# When a gate fills the Coulomb gap, and when there is none

**Lecturer:** Our model of a silicon MOSFET is a half-filled, flat impurity band in a plane, with a metal gate $d=20$ nm away across the oxide. Assumed values: uniform relative permittivity $\kappa=7.8$, $N=2 \times 10^{11}$ cm⁻² states, bandwidth $W=20$ meV and localisation length $\xi=10$ nm. With $a=e^2/(4\pi\varepsilon_0\kappa)$, charge and image give

$$V(r)=a\left[\frac1r-\frac1{\sqrt{r^2+4d^2}}\right]\to\frac{2ad^2}{r^3}\quad(r\gg d).$$

Now your attempt, which is **wrong**.

**Student (wrong attempt):**
1. Without a gate, the gap has density of states $g=E/a^2$.
2. The gate cuts this off at $E=a/d$, so $g(0)=1/(ad)$.
3. A hop of length $r$ and energy $E$ has rate $\propto e^{-2r/\xi-E/kT}$ and needs $\pi r^2gE=1$. Minimising the exponent gives resistance $\propto e^{(T_M/T)^{1/3}}$, with $kT_M=27/(\pi g\xi^2)$.
4. Hence $T_M=3680$ K.

My hops at 2 K are longer than $d$. What's wrong with that?

**Lecturer:** Compare your $g(0)$ with the bare density $g_0=N/W$.

**Student:** Mine is 2.71 × 10¹³ eV⁻¹ cm⁻², and the bare one is 1.00 × 10¹³. So my "filled gap" holds more states than the band it was cut from.

**Lecturer:** That is the symptom. The faulty line is 2: it presumes a gap wider than $a/d$. Setting $E/a^2=g_0$ gives the ungated width $\Delta=a^2g_0=3.41$ meV, but $a/d=9.23$ meV.

**Student:** Stability still limits $g$, gate or no gate.

**Lecturer:** It sets a ceiling, not a value. In a window of width $E$ about the Fermi level, an occupied and an empty site must satisfy $V(r)\le E$. Estimate at most one state per $r^2$, where $V(r)=E$. The mean density is then capped at

$$g_{\rm cap}=\frac1{Er^2}=\frac1{r^2V(r)}.$$

Put $r=2d\tan\theta$:

$$r^2V=2ad\,\tan\theta\,(1-\sin\theta).$$

This peaks where $\sin^2\theta+\sin\theta=1$, at $\sin\theta=s=(\sqrt5-1)/2$, with value $2s^{5/2}ad$. The lowest cap is therefore

$$g_{\min}=\frac{1}{2s^{5/2}ad}=\frac{1.67}{ad}.$$

**Student:** And $g_0$ lies below that, so the cap never bites?

**Lecturer:** Right. Within this estimate there is no gap to fill, and $g(0)=g_0$. Line 3 then gives $T_M=9970$ K.

Compare the caps with and without the gate, plotted against the window width $E$ for $\kappa=7.8$ and, with the gate, $d=20$ nm. The gated cap passes through its minimum and rises again towards small $E$, staying above the bare density $g_0$ throughout. The ungated cap drops below $g_0$ for $E<\Delta=3.41$ meV, which is where a gap would open.

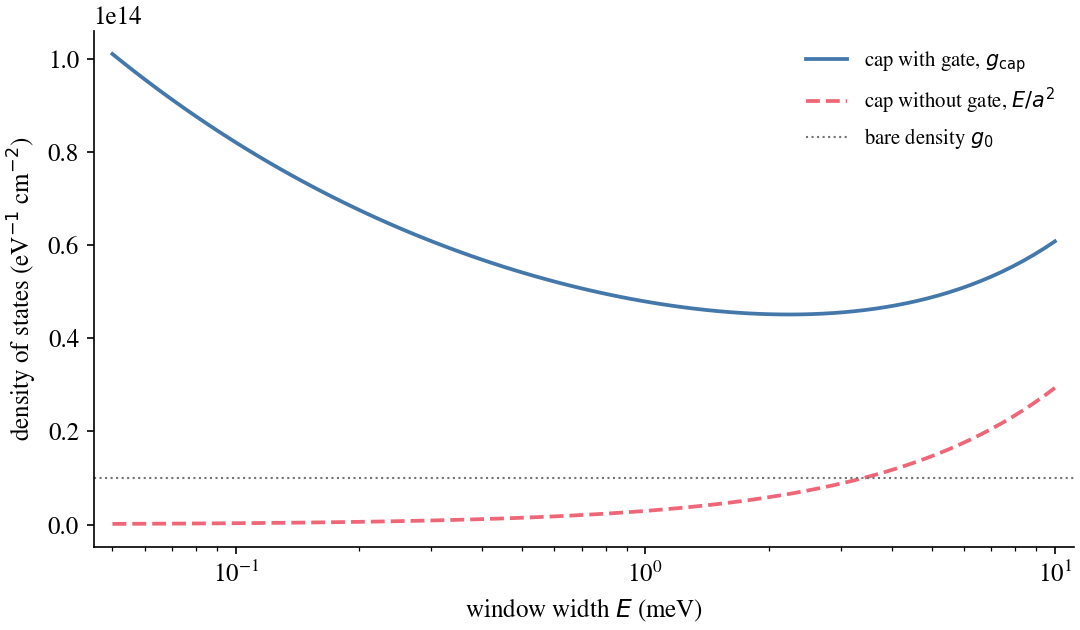

**Student:** Then when was my line 2 any good?

**Lecturer:** When $g_0>g_{\min}$, that is, when $\Delta$ exceeds 1.67 $a/d$. For $\Delta\gg a/d$ the gap opens. Towards lower $E$ the cap first falls to $g_{\min}$, then rises again, so we estimate that $g$ levels off at $g(0)\sim1/(ad)$.

Inside the gap, hops shorter than $d$ cost about $a/r$. Minimising $2r/\xi+a/(rkT)$ gives

$$r=\frac{\xi}{4}\left(\frac{T_{ES}}{T}\right)^{1/2},\qquad kT_{ES}=\frac{8a}{\xi},$$

and resistance $\propto e^{(T_{ES}/T)^{1/2}}$. The hop length reaches $d$ at $T\sim T_{ES}(\xi/4d)^2$. Below that, the $T^{-1/3}$ law returns with $kT_M\sim ad/\xi^2$.

**Student:** So my law was right and only its scale was off. Does that matter?

**Lecturer:** Your $T_M$ is too small by a factor of 2.71. At 2 K, with equal prefactors, your resistance is too low by a factor of 120.